# How the maximum operating voltage of a gate stack responds to one change

Dear colleague,

Your breakdown test gives a scale life for small capacitors at high voltage. The processor needs a voltage limit for a large gate area, a long life and a small failure fraction. My question is how that limit moves when one condition or parameter is changed and the others are held. I derive the limit first. For each change I then predict the sign and size by reasoning, and check the prediction against the full formula.

## Premises and the voltage limit

I take a model of an HfO₂/SiO₂ gate stack in a server processor, defined by three premises.

1. The gate area consists of equivalent elements that break down independently. A test structure or a chip fails at the first breakdown of any of its elements. The magnitude $V$ of the gate voltage and the absolute temperature $T$ are constant in time, and uniform over the area unless I say otherwise.
2. The time to breakdown of a test structure of area $A_s$ has a Weibull distribution with scale life $\eta$ and slope $b>0$. The slope is the same at all voltages and temperatures.
3. The scale life is proportional to $V^{-n}\exp(E/kT)$, where $k$ is Boltzmann's constant. The exponent $n$ and the activation energy $E$ are positive and constant over the whole range from stress to use.

These premises are the range of validity of everything below. The subscript $s$ marks the stress test and $u$ marks use.

By the second premise a test structure survives to time $t$ with probability $\exp[-(t/\eta)^b]$. At $t=\eta$ the failed fraction is $1-1/e$, or 63.2%. If $\eta_s$ is this life at the stress voltage $V_s$ and temperature $T_s$, the third premise gives

$$\eta(V,T)=\eta_s\left(\frac{V}{V_s}\right)^{-n}\exp\left[\frac{E}{k}\left(\frac1T-\frac1{T_s}\right)\right]. \tag{1}$$

The survival probabilities of independent elements multiply, so that of an area $A$ is that of the test structure raised to the power $A/A_s$. I write it as $e^{-H}$, where the cumulative hazard is

$$H=\frac{A}{A_s}\left(\frac{t}{\eta}\right)^b=\frac{A}{A_s}\left(\frac{t}{\eta_s}\right)^b\left(\frac{V}{V_s}\right)^{nb}\exp\left[-\frac{bE}{k}\left(\frac1T-\frac1{T_s}\right)\right]. \tag{2}$$

Let a chip have gate area $A_u$ and temperature $T_u$, and let at most a fraction $F$ of the chips fail within the required life $t_L$. The requirement $1-e^{-H}\le F$ is the same as $H\le q$, with

$$q=-\ln(1-F).$$

Since $H$ rises monotonically with $V$, the requirement is met up to the voltage at which $H=q$. Taking the $b$-th root of that equation and then the $n$-th root gives

$$V_{\max}=V_s\left\{\frac{\eta_s}{t_L}\left(\frac{A_s}{A_u}\right)^{1/b}\left[-\ln(1-F)\right]^{1/b}\exp\left[\frac{E}{k}\left(\frac1{T_u}-\frac1{T_s}\right)\right]\right\}^{1/n}. \tag{3}$$

In logarithms the four scalings add:

$$n\ln\frac{V_{\max}}{V_s}=L=L_t+L_A+L_F+L_T, \tag{4}$$

$$L_t=\ln\frac{\eta_s}{t_L},\quad L_A=\frac1b\ln\frac{A_s}{A_u},\quad L_F=\frac1b\ln q,\quad L_T=\frac Ek\left(\frac1{T_u}-\frac1{T_s}\right).$$

Each term counts e-folds of life, that is, factors of $e$ in time. A negative term is a deficit that has to be made up by lowering the voltage, and lowering $\ln V$ by $1/n$ supplies one e-fold.

## The reference case

Your test is run at $V_s$ = 2.4 V and 125 °C on structures of area $A_s$ = 10⁻⁷ cm². The processor runs at 105 °C, so that $T_u$ = 378.15 K and $T_s$ = 398.15 K. It must last $t_L$ = 10 years, or 3.16 × 10⁸ s, with $F$ = 10⁻⁴.

I assume a stress life $\eta_s$ = 1000 s, a chip gate area $A_u$ = 0.1 cm², a slope $b$ = 1.2, an exponent $n$ = 40 and an activation energy $E$ = 0.6 eV. The numerical results therefore belong to this model and are not properties of HfO₂ or SiO₂.

| Scaling | Term | E-folds of life |
|---|---|---|
| Stress life to required life | $L_t$ | −12.7 |
| Test area to chip area | $L_A$ | −11.5 |
| Scale life to allowed percentile | $L_F$ | −7.68 |
| Stress to use temperature | $L_T$ | +0.925 |
| Sum | $L$ | −30.9 |

Equation (3) gives the reference limit $V_0$ = 1.108 V. To first order, one e-fold of life is then worth

$$w=\frac{V_0}{n},$$

which is 27.7 mV.

For the reasoning I need the differential of (4). With $V_s$, $T_s$ and $A_s$ held, it is

$$n\,d\ln V_{\max}=d\ln\frac{\eta_s}{t_L}+\frac1b\,d\ln\frac{q}{A_u}-\frac{E}{kT_u^2}\,dT_u+L_T\frac{dE}{E}-(L_A+L_F)\frac{db}{b}-L\frac{dn}{n}. \tag{5}$$

An *estimate* will mean the number of e-folds gained or lost, counted to first order as on the right of (5), times $w$. A *calculation* will mean the new limit $V'$ from the full condition $H=q$, and the shift $\Delta V=V'-V_0$. Each change starts from the reference case, and a prime marks the changed quantity.

## Changes in the conditions of use

### 1. The required life is doubled

*Reasoning.* The stack has to last longer, so the limit falls. The deficit grows by $\ln2$ e-folds, whatever the slope or the activation energy. The estimate is $-w\ln2$ = −19.2 mV.

*Calculation.* In the ratio of (3) for the two lives every other factor cancels:

$$\frac{V'}{V_0}=2^{-1/n}.$$

The shift is −19.0 mV. The loss is smaller than estimated because $1-e^{-y}<y$ for $y>0$, here with $y=(\ln2)/n$. Equation (3) contains the two times through $\eta_s/t_L$, so halving your stress life has the same effect as doubling the required life.

### 2. The gate area is doubled

*Reasoning.* Twice as many elements can fail, so the hazard doubles and the limit falls. Since $H\propto t^b$, a doubled hazard is equivalent to a required life longer by the factor $2^{1/b}$, or $(\ln2)/b$ e-folds. The estimate is $-(w/b)\ln2$ = −16.0 mV.

*Calculation.* Equation (3) gives

$$\frac{V'}{V_0}=2^{-1/(nb)},$$

and the shift is −15.9 mV. Comparison with the first change shows that doubling the area costs less than doubling the life when $b>1$, the same when $b=1$, and more when $b<1$. Our reference case is of the first kind.

### 3. The allowed failure fraction is cut tenfold

*Reasoning.* Less hazard is allowed, so the limit falls. To find by how much, write $q=\int_0^F dy/(1-y)$. The integrand lies between 1 and $1/(1-F)$, hence

$$F<q<\frac{F}{1-F}.$$

Replacing $q$ by $F$ thus makes a relative error of less than $F$, and with that replacement the allowed hazard falls tenfold too. This costs $(\ln10)/b$ e-folds, for an estimate of $-(w/b)\ln10$ = −53.1 mV.

*Calculation.* With $F'=F/10$ and the logarithms kept,

$$\frac{V'}{V_0}=\left[\frac{\ln(1-F')}{\ln(1-F)}\right]^{1/(nb)}.$$

The shift is −51.9 mV. Area and percentile enter (3) through the single ratio $q/A_u$, the hazard allowed per unit area. A tenfold smaller $q$ and a tenfold larger chip therefore give the same limit.

### 4. The whole chip runs hotter

Let the chip warm by $\Delta T$ = 20 K, from 105 °C to the stress temperature of 125 °C.

*Reasoning.* With $E>0$, heating shortens the life, so the limit falls. The life loses $E/(kT_u^2)$ e-folds per kelvin, which makes the initial slope of the limit $-wE/(kT_u^2)$ = −1.35 mV/K. Multiplying by $\Delta T$ gives the estimate −27.0 mV.

*Calculation.* For any new temperature $T'=T_u+\Delta T$,

$$\frac{V'}{V_0}=\exp\left[\frac{E}{nk}\left(\frac1{T'}-\frac1{T_u}\right)\right]=\exp\left[-\frac{E\,\Delta T}{nkT_uT'}\right]. \tag{6}$$

At $T'=T_s$ the ratio is $\exp(-L_T/n)$, since the chip gives up the whole gain it had from being cooler than your test. The shift is −25.3 mV. The loss is smaller than estimated for two reasons: the denominator holds $T_uT'$ in place of $T_u^2$, and $1-e^{-y}<y$ as before.

### 5. Part of the chip runs hotter

Now let an assumed fraction $f$ = 0.1 of the gate area warm to $T_s$, while the rest stays at $T_u$. Both parts carry the same voltage.

*Reasoning.* Survival probabilities multiply, so the hazards of the two parts add. By (2), the hazard per unit area in the hot part is larger by the factor

$$r=\exp\left[\frac{bE}{k}\left(\frac1{T_u}-\frac1{T_s}\right)\right]=e^{bL_T},$$

which is 3.03. The hazard of the chip rises by the fraction $f(r-1)$, so the limit falls. To first order in this rise the cost is $f(r-1)/b$ e-folds, and the estimate is −4.69 mV.

*Calculation.* The factor $1-f+fr$ multiplies the hazard just as an increase of area would. Putting the effective area $A_u(1-f+fr)$ into (3) gives

$$\frac{V'}{V_0}=(1-f+fr)^{-1/(nb)},$$

and the shift is −4.26 mV.

If you put the area-averaged temperature into (6) instead, you get −2.68 mV, which understates the loss. The direction of this error follows from the curvature of the hazard. With $a=bE/k$,

$$\frac{d^2}{dT^2}e^{-a/T}=\frac{a(a-2T)}{T^4}\,e^{-a/T}.$$

Here $a$ = 8360 K exceeds $2T_s$, so the hazard is convex in temperature between $T_u$ and $T_s$. By Jensen's inequality the mean hazard then exceeds the hazard at the mean temperature.

## Changes in the parameters of the stack

For the next three changes I hold your stress result fixed: the life $\eta_s$ at $V_s$, $T_s$ and $A_s$. Each change then turns a straight line about that fixed point, and its sign depends on which side of the point the use condition lies.

### 6. The activation energy is larger

Let $E$ rise to an assumed $E'$ = 0.8 eV.

*Reasoning.* The line of $\ln\eta$ against $1/T$ steepens about the stress temperature. The chip is cooler than the test, so it gains life and the limit rises. The term $L_T$ is proportional to $E$, which gives the estimate $wL_T(E'-E)/E$ = +8.54 mV.

*Calculation.* Equation (3) gives

$$\frac{V'}{V_0}=\exp\left[\frac{E'-E}{nk}\left(\frac1{T_u}-\frac1{T_s}\right)\right],$$

and the shift is +8.57 mV. For a chip hotter than the test the same change would lower the limit. For $T_s=T_u$ the shift vanishes, so a test at 105 °C removes $E$ from the projection to a chip uniformly at that temperature.

### 7. The Weibull slope is smaller

Let $b$ fall to an assumed $b'$ = 1.0.

*Reasoning.* For the test structure, $\ln H$ against $\ln t$ is a line of slope $b$ through $H=1$ at $t=\eta$. When the chip has reached its allowed hazard $q$, a piece of it the size of your test structure has reached

$$H_*=\frac{qA_s}{A_u},$$

which is 1.00 × 10⁻¹⁰. This lies below the fixed point $H=1$. A shallower line reaches such a hazard at an earlier time, so the limit falls. The terms that depend on the slope sum to $L_A+L_F=(\ln H_*)/b$ = −19.2. The estimate is $-w(L_A+L_F)(b'-b)/b$ = −88.6 mV.

*Calculation.* Equation (3) contains the slope through the factor $H_*^{1/(nb)}$, so

$$\frac{V'}{V_0}=\exp\left[\frac{\ln H_*}{n}\left(\frac1{b'}-\frac1b\right)\right]. \tag{7}$$

The shift is −101 mV. This time the loss is larger than estimated. The change of $1/b$ is $(b-b')/(bb')$, which exceeds its first-order value by the factor $b/b'$, and here that outweighs the reduction from $1-e^{-y}<y$. By (7) the response vanishes at $H_*=1$ and has the opposite sign for $H_*>1$.

### 8. The voltage exponent is smaller

Let $n$ fall to an assumed $n'$ = 36.

*Reasoning.* The line of $\ln\eta$ against $\ln V$ flattens about the stress voltage. The chip runs below that voltage, and a given reduction in voltage now supplies less life. The deficit $L$ is unchanged, so the voltage has to fall further. The relative change of $n$ acts on the whole deficit, and the estimate is $-wL(n'-n)/n$ = −85.6 mV.

*Calculation.* Since $L$ does not contain $n$, equation (4) gives

$$\frac{V'}{V_0}=\exp\left[L\left(\frac1{n'}-\frac1n\right)\right]. \tag{8}$$

The shift is −91.2 mV. As with the slope, the loss exceeds the estimate, because the change of $1/n$ exceeds its first-order value by the factor $n/n'$. The sign rests on $L<0$, which is the same as $V_0<V_s$. For $L>0$ a smaller exponent would raise the limit.

## The responses side by side

| Change | Estimate (mV) | Calculation (mV) |
|---|---|---|
| Required life doubled | −19.2 | −19.0 |
| Gate area doubled | −16.0 | −15.9 |
| Failure fraction cut tenfold | −53.1 | −51.9 |
| Whole chip at 125 °C | −27.0 | −25.3 |
| Fraction 0.1 of the area at 125 °C | −4.69 | −4.26 |
| $E$ from 0.6 to 0.8 eV | +8.54 | +8.57 |
| $b$ from 1.2 to 1.0 | −88.6 | −101 |
| $n$ from 40 to 36 | −85.6 | −91.2 |

All eight estimates have the calculated sign, and the largest departure is 13% of the calculated shift. The changes of slope and exponent each cost more than any of the five changes in use.

The shift $\Delta V$ from $V_0$ = 1.108 V is plotted against the factor by which one of $n$, $b$, $E$ and $t_L$ is multiplied, with your stress result and the rest of the reference case held. For the same relative change, the exponent and the slope move the limit far more than the activation energy or the required life does. Their curves bend below the straight lines of the estimates, so a decrease of $n$ or $b$ costs more than estimated and an increase gains less.

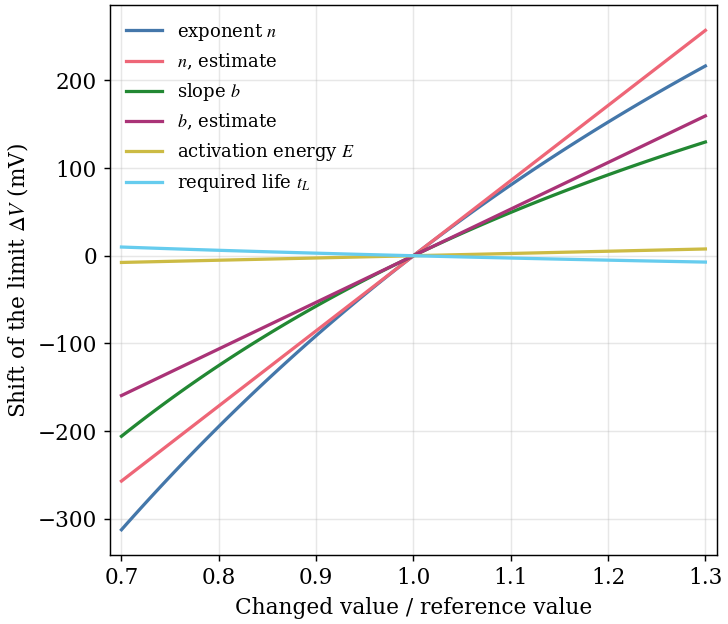

Equation (5) also ranks the errors of your test. A relative error in $\eta_s$ enters with weight 1. The same relative error enters with weight $|L_T|$ = 0.925 if it is in $E$, with $|L_A+L_F|$ = 19.2 if it is in $b$, and with $|L|$ = 30.9 if it is in $n$. To first order, an error of one per cent in the exponent moves the limit as far as an error of 0.31 in $\ln\eta_s$.

Each of the first four changes alters a different term of (4), so their voltage ratios multiply when they are made together. A chip with twice the life, twice the area and a tenth of the failure fraction, running at 125 °C, has its limit shifted by −108 mV.

## The voltage is set above the limit

Keep the reference chip and raise its voltage to $V_0+\delta$, with $\delta$ = 50 mV.

*Reasoning.* The $n$-th root that makes the limit respond weakly to life makes life respond strongly to voltage. The excess costs $\delta/w$ e-folds of life to first order, and so raises $\ln H$ by $b\delta/w$. I expect the hazard to grow by the factor $\exp(b\delta/w)$ = 8.73.

*Calculation.* By (2) the hazard at $t_L$ grows by the factor

$$G=\left(1+\frac{\delta}{V_0}\right)^{nb},$$

which is 8.32, below the estimate because $\ln(1+y)<y$ for $y>0$. The failed fraction becomes $1-e^{-Gq}=1-(1-F)^G$ = 8.32 × 10⁻⁴. The allowed fraction $F$ is reached at the time $t_L(1+\delta/V_0)^{-n}$, after 1.71 years instead of 10.

## The stress test is changed

Finally, keep the stack and the chip and change your test, using a factor $M$ = 100.

*Reasoning.* The limit is fixed by the hazard of the chip, so it cannot depend on which point of (1) and (2) you measure. The response to a wrong exponent or slope does depend on that point, through the distances $|L|$ and $|\ln H_*|$ in (8) and (7). Shortening either distance by $\ln M$ should leave the limit in place and reduce the corresponding error, by the fractions $(\ln M)/|L|$ = 15% and $(\ln M)/|\ln H_*|$ = 20%.

*Calculation for a lower stress voltage.* At $V_s'=V_sM^{-1/n}$ = 2.14 V, the stress life is $M\eta_s$ = 1.00 × 10⁵ s. The factor $M^{1/n}$ that this life brings into (3) cancels the factor in $V_s'$, so the limit stays at $V_0$. The sum $L$ becomes $L+\ln M$. If the stack has $n$ = 40 and you project with 36, equation (8) now gives an error of −78.1 mV in place of −91.2 mV, a reduction of 14%.

*Calculation for a larger test structure.* At the original stress voltage, an area $MA_s$ has the scale life $\eta_sM^{-1/b}$ = 21.5 s. The changes of $L_t$ and $L_A$ cancel, so the limit again stays at $V_0$, while $H_*$ becomes $MH_*$. If the stack has $b$ = 1.2 and you project with 1.0, equation (7) now gives an error of −81.8 mV in place of −101 mV, a reduction of 19%.

The lower stress voltage leaves $H_*$ unchanged, and the larger structure leaves $L$ unchanged. You therefore reduce the response to an error in $n$ by stressing longer at lower voltage, and the response to an error in $b$ by stressing a larger area.